## Silicon consumed when a hexafluoride is reduced by the substrate

A metal hexafluoride $\mathrm{MF_6}$, with M = W or Mo, is reduced by the silicon it touches. The metal stays as a film, and the fluorine carries silicon away as $\mathrm{SiF_4}$ and $\mathrm{SiF_2}$. The derivation below gives the silicon lost per metal atom, the ratio of film thickness to lost silicon thickness, and the composition of the product gas in equilibrium with silicon.

### Premises and notation

1. Silicon is the sole reductant. Each $\mathrm{MF_6}$ molecule that reacts leaves one metal atom in the film and passes all six fluorine atoms to silicon. The film contains neither fluorine nor silicon.
2. Silicon leaves the solid as $\mathrm{SiF_4}$ or $\mathrm{SiF_2}$ and in no other form. All silicon fluorides in the gas stem from this reaction.
3. The mole fraction of $\mathrm{SiF_2}$ among the silicon fluorides is $y$, with $0\le y\le 1$. Unreacted hexafluoride and carrier gas are not counted in it.
4. Film and substrate are planar, and reaction is uniform over an area $A$. The film occupies the volume $V_\mathrm{M}$ per mole of metal, including any open paths through which gas reaches the silicon. The substrate has the molar volume $V_\mathrm{Si}$.
5. For the equilibrium part, the gas is ideal, silicon is a pure solid whose chemical potential does not depend on pressure, and the silicon fluorides reach equilibrium with it at temperature $T$. The gas that has left the solid has the same composition $y$ as the gas in equilibrium.

The standard pressure is $p^\circ=1$ bar. The sum of the partial pressures of $\mathrm{SiF_4}$ and $\mathrm{SiF_2}$ is $P$. Premises 1 to 3 suffice for the stoichiometry, premise 4 adds the thicknesses, and premise 5 fixes $y$.

### Fluorine balance

Let $n_\mathrm{M}$ moles of metal be deposited while $n_4$ moles of $\mathrm{SiF_4}$ and $n_2$ moles of $\mathrm{SiF_2}$ form. Conservation of fluorine requires

$$6n_\mathrm{M}=4n_4+2n_2 .$$

Each product molecule contains one silicon atom, so the silicon lost is $n_\mathrm{Si}=n_4+n_2$. By the definition of $y$,

$$n_4=(1-y)\,n_\mathrm{Si},\qquad n_2=y\,n_\mathrm{Si}.$$

Insertion into the fluorine balance gives

$$6n_\mathrm{M}=\left[4(1-y)+2y\right]n_\mathrm{Si}=(4-2y)\,n_\mathrm{Si}.$$

The number of silicon atoms consumed per metal atom is therefore

$$\boxed{\,s\equiv\frac{n_\mathrm{Si}}{n_\mathrm{M}}=\frac{3}{2-y}\,}$$

and the balanced reaction at composition $y$ is

$$\mathrm{MF_6(g)}+s\,\mathrm{Si(s)}\rightarrow \mathrm{M(s)}+s(1-y)\,\mathrm{SiF_4(g)}+s\,y\,\mathrm{SiF_2(g)} .$$

At $y=0$ the consumption is $s=3/2$. At $y=1$ it is $s=3$. Since $ds/dy=3/(2-y)^2>0$, it rises steadily between these limits: a silicon atom that leaves as $\mathrm{SiF_2}$ removes half as much fluorine as one that leaves as $\mathrm{SiF_4}$, so more silicon atoms are needed.

The same result follows from two successive reactions. In the first, one mole of $\mathrm{MF_6}$ takes up $3/2$ moles of silicon and gives $3/2$ moles of $\mathrm{SiF_4}$. In the second,

$$\mathrm{SiF_4(g)}+\mathrm{Si(s)}\rightleftharpoons 2\,\mathrm{SiF_2(g)}$$

proceeds by $e$ moles. The gas then holds $3/2-e$ moles of $\mathrm{SiF_4}$ and $2e$ moles of $\mathrm{SiF_2}$, together $3/2+e$ moles. The silicon consumed is also $s=3/2+e$. Hence

$$y=\frac{2e}{3/2+e}=\frac{2(s-3/2)}{s}=2-\frac{3}{s},$$

which is the boxed relation solved for $y$. The silicon consumed beyond the $\mathrm{SiF_4}$ limit is

$$e=s-\frac32=\frac{3y}{2(2-y)},\qquad \frac{e}{3/2}=\frac{y}{2-y}.$$

### Thickness of the film and of the lost silicon

The film volume is $n_\mathrm{M}V_\mathrm{M}$ and the volume of removed silicon is $n_\mathrm{Si}V_\mathrm{Si}$. Division by the common area gives

$$h_\mathrm{M}=\frac{n_\mathrm{M}V_\mathrm{M}}{A},\qquad h_\mathrm{Si}=\frac{n_\mathrm{Si}V_\mathrm{Si}}{A}.$$

Their ratio contains the amounts through $s$:

$$\boxed{\,r\equiv\frac{h_\mathrm{M}}{h_\mathrm{Si}}=\frac{V_\mathrm{M}}{s\,V_\mathrm{Si}}=\frac{(2-y)\,V_\mathrm{M}}{3\,V_\mathrm{Si}}\,}$$

The film lies on the receded silicon surface. Its top is therefore displaced from the original silicon surface by

$$h_\mathrm{M}-h_\mathrm{Si}=h_\mathrm{M}\left(1-\frac1r\right),$$

counted positive outward. The top lies below the original surface if $r<1$. Because $2-y\le 2$, the condition $V_\mathrm{M}<\tfrac32V_\mathrm{Si}$ ensures this for every $y$ from 0 to 1.

Solving the thickness ratio for the gas composition gives

$$y=2-\frac{3V_\mathrm{Si}}{V_\mathrm{M}}\,r .$$

Two thicknesses and two molar volumes thus determine the mean composition of the silicon fluorides that left. This inference uses premises 1 to 4 and does not require equilibrium.

### Mass change of the substrate with its film

Let $m_\mathrm{M}$ and $m_\mathrm{Si}$ be the atomic masses. Each deposited metal atom adds $m_\mathrm{M}$ to the solid, while $s$ silicon atoms leave it. With $N_\mathrm{A}h_\mathrm{M}/V_\mathrm{M}$ metal atoms per area, the mass change per area is

$$\frac{\Delta m}{A}=\frac{N_\mathrm{A}h_\mathrm{M}}{V_\mathrm{M}}\left(m_\mathrm{M}-\frac{3m_\mathrm{Si}}{2-y}\right).$$

The gas side gives the same bracket. One $\mathrm{MF_6}$ molecule brings in $m_\mathrm{M}+6m_\mathrm{F}$. The products take out $s\,m_\mathrm{Si}+[4s(1-y)+2sy]\,m_\mathrm{F}$, and the factor in square brackets equals 6 by the fluorine balance. The fluorine mass cancels in the difference.

Since $s\le3$, the solid gains mass for every $y$ if $m_\mathrm{M}>3m_\mathrm{Si}$. Its surface can recede at the same time, because recession is governed by volumes and the gain by masses.

### Equilibrium composition over silicon

For an ideal gas component $i$ with partial pressure $p_i$, the chemical potential is

$$\mu_i=\mu_i^\circ+RT\ln\frac{p_i}{p^\circ}.$$

For pure solid silicon, premise 5 gives $\mu_\mathrm{Si}=\mu_\mathrm{Si}^\circ$. Equilibrium of the second reaction requires

$$2\mu_{\mathrm{SiF_2}}=\mu_{\mathrm{SiF_4}}+\mu_\mathrm{Si}.$$

Insertion of the chemical potentials gives

$$RT\ln\frac{(p_2/p^\circ)^2}{p_4/p^\circ}=-\left(2\mu_{\mathrm{SiF_2}}^\circ-\mu_{\mathrm{SiF_4}}^\circ-\mu_\mathrm{Si}^\circ\right)=-\Delta G^\circ ,$$

where $p_2$ and $p_4$ are the partial pressures of $\mathrm{SiF_2}$ and $\mathrm{SiF_4}$. With $K=\exp(-\Delta G^\circ/RT)$ this is

$$K=\frac{(p_2/p^\circ)^2}{p_4/p^\circ}.$$

The partial pressures are $p_2=yP$ and $p_4=(1-y)P$. One power of $P$ remains:

$$\boxed{\,\frac{P}{p^\circ}\,\frac{y^2}{1-y}=K\,}$$

When $P$ is expressed in bar, its numerical value is $P/p^\circ$, and the condition reads $Py^2/(1-y)=K$. Carrier gas and unreacted hexafluoride do not enter $P$.

### Explicit silicon consumption

Define the dimensionless ratio $\kappa=Kp^\circ/P$. The equilibrium condition becomes $y^2=\kappa(1-y)$. Division by $\kappa y^2$ and the substitution $u=1/y$ give

$$u^2-u-\frac1\kappa=0 .$$

The product of the two roots is $-1/\kappa<0$, so one root is negative and cannot represent $1/y$. The positive root gives

$$y=\frac{2}{1+\sqrt{1+4/\kappa}} .$$

Set $q=\sqrt{1+4/\kappa}$. Then $2-y=2q/(1+q)$, and the silicon consumption is

$$s=\frac{3(1+q)}{2q}=\frac32\left(1+\frac1q\right).$$

Since $1/q=\sqrt{\kappa/(\kappa+4)}$, the two boxed stoichiometric results take the forms

$$\boxed{\,s=\frac32\left[1+\sqrt{\frac{\kappa}{\kappa+4}}\,\right],\qquad r=\frac{2V_\mathrm{M}}{3V_\mathrm{Si}}\left[1+\sqrt{\frac{\kappa}{\kappa+4}}\,\right]^{-1}}$$

As $\kappa\to0$ the square root vanishes and $s\to3/2$. As $\kappa\to\infty$ it tends to one and $s\to3$. These are the limits found from the fluorine balance.

A bound follows directly from $y^2=\kappa(1-y)$. For $y>0$ the factor $1-y$ is below one, so $y<\sqrt\kappa$. The relative extra consumption obeys

$$\frac{y}{2-y}<y<\sqrt{\kappa},$$

where the first inequality uses $2-y>1$.

### A closed charge of hexafluoride

In a closed vessel, $P$ follows from the initial charge. Let the gas volume be constant, and let the vessel contain pure $\mathrm{MF_6}$ at pressure $p_\mathrm{f}$ and temperature $T$ before reaction. After complete reduction and return to $T$, each mole of hexafluoride has been replaced by $s$ moles of silicon fluorides. The ideal gas law gives

$$P=s\,p_\mathrm{f}=\frac{3p_\mathrm{f}}{2-y}.$$

With $\varphi=p_\mathrm{f}/p^\circ$, the equilibrium condition becomes

$$\frac{3\varphi y^2}{(2-y)(1-y)}=K .$$

Expansion of the denominator and division by $Ky^2$ give, again with $u=1/y$,

$$2u^2-3u+1-\frac{3\varphi}{K}=0,\qquad u=\frac{3\pm\sqrt{1+24\varphi/K}}{4}.$$

The square root exceeds one, so the lower sign gives $u<1/2$, in conflict with $u\ge1$. The upper sign yields

$$y=\frac{4}{3+\sqrt{1+24\varphi/K}} .$$

The initial charge and the equilibrium constant thus determine the silicon loss through $s=3/(2-y)$.

### Response to pressure and temperature

The logarithm of the equilibrium condition is $\ln\kappa=2\ln y-\ln(1-y)$. Its derivative is

$$\frac{d\ln\kappa}{dy}=\frac2y+\frac1{1-y}=\frac{2-y}{y(1-y)} .$$

From $\ln s=\ln3-\ln(2-y)$ one has $d\ln s/dy=1/(2-y)$. Division of the two derivatives gives

$$\frac{d\ln s}{d\ln\kappa}=\frac{y(1-y)}{(2-y)^2}.$$

At constant temperature, $d\ln\kappa=-d\ln P$, so a higher pressure of silicon fluorides lowers the silicon consumption. At constant $P$, the van 't Hoff equation $d\ln K/dT=\Delta H^\circ/(RT^2)$ gives

$$\left(\frac{\partial\ln s}{\partial T}\right)_P=\frac{y(1-y)}{(2-y)^2}\,\frac{\Delta H^\circ}{RT^2}.$$

For $\Delta H^\circ>0$, heating raises the consumption. The derivative of the prefactor with respect to $y$ is $(2-3y)/(2-y)^3$, so its maximum lies at $y=2/3$ and equals $1/8$. The logarithmic response of $s$ to $P$ therefore has a magnitude of at most $1/8$.

If $\Delta H^\circ$ and $\Delta S^\circ$ are taken as constant, $\Delta H^\circ-T\Delta S^\circ=-RT\ln K$ can be solved for the temperature at which a chosen $y$ is reached:

$$T_y=\frac{\Delta H^\circ}{\Delta S^\circ-R\ln\!\left[\dfrac{P}{p^\circ}\dfrac{y^2}{1-y}\right]} .$$

This applies when numerator and denominator are positive.

### Illustration: molybdenum hexafluoride on silicon

A model of $\mathrm{MoF_6}$ on silicon is evaluated at 600 K. The silicon fluorides have a total pressure of 100 Pa, and $p^\circ$ is 100000 Pa. A film of thickness 20 nm is deposited.

The model uses an assumed reaction enthalpy $\Delta H^\circ$ of 440 kJ/mol and an assumed reaction entropy $\Delta S^\circ$ of 200 J/(mol K), both constant with temperature. The assumed volumes are 10 cm³/mol for the film, open paths included, and 12 cm³/mol for silicon. The results below belong to this model.

**Gas composition.** The standard Gibbs energy of reaction is

$$\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ,$$

which gives 320 kJ/mol. The equilibrium constant is 1.39 × 10⁻²⁸, and $\kappa$ is 1.39 × 10⁻²⁵. The explicit solution gives an $\mathrm{SiF_2}$ fraction $y$ of 3.72 × 10⁻¹³.

**Silicon consumption.** The number of silicon atoms lost per molybdenum atom is $s$ = 1.50. The relative excess over $3/2$, given by $y/(2-y)$, is 1.86 × 10⁻¹³. To the figures printed, the model therefore has the stoichiometry

$$2\,\mathrm{MoF_6}+3\,\mathrm{Si}\rightarrow2\,\mathrm{Mo}+3\,\mathrm{SiF_4}.$$

**Thicknesses.** The metal-to-lost-silicon ratio is $r$ = 0.556. The film of 20 nm consumes 36 nm of silicon, and its top lies 16 nm below the original surface. If all fluorine left as $\mathrm{SiF_2}$ instead, the same film would consume 72 nm.

**Mass.** With atomic masses of 95.95 amu for Mo and 28.085 amu for Si, the solid gains 108 mg/m². It gains mass although its surface recedes.

**Temperature scale.** At the same $P$, the model reaches $y$ = 0.1 at 1490 K. At 600 K, equilibrium thus places the silicon loss at the $\mathrm{SiF_4}$ limit to the figures printed:

$$h_\mathrm{Si}=\frac{3V_\mathrm{Si}}{2V_\mathrm{M}}\,h_\mathrm{M}.$$

The silicon consumption $s$ at equilibrium is plotted against temperature for the model's pressure $P$ of 100 Pa and for pressures a hundred times lower and higher, with $\Delta H^\circ$ fixed at 440 kJ/mol and $\Delta S^\circ$ at 200 J/(mol K). Each curve stays close to the $\mathrm{SiF_4}$ limit of 3/2 over a wide range and then rises, at a lower temperature when the pressure is lower. Only the curve for the lowest pressure comes close to the $\mathrm{SiF_2}$ limit of 3 within the range shown.

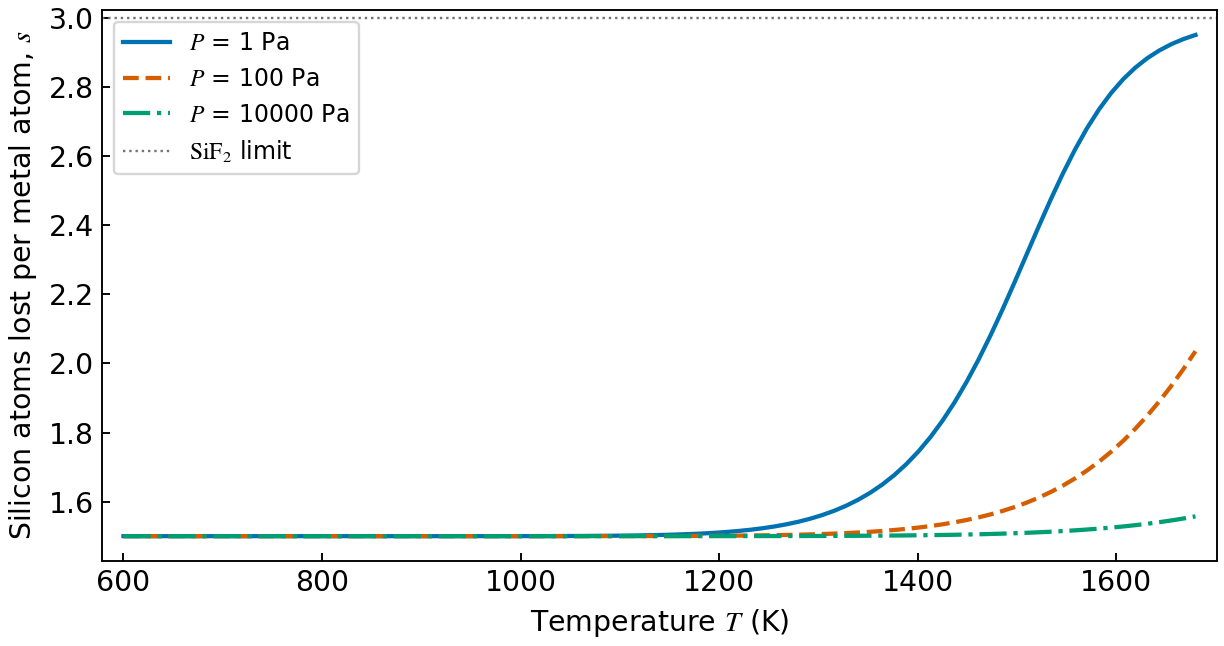

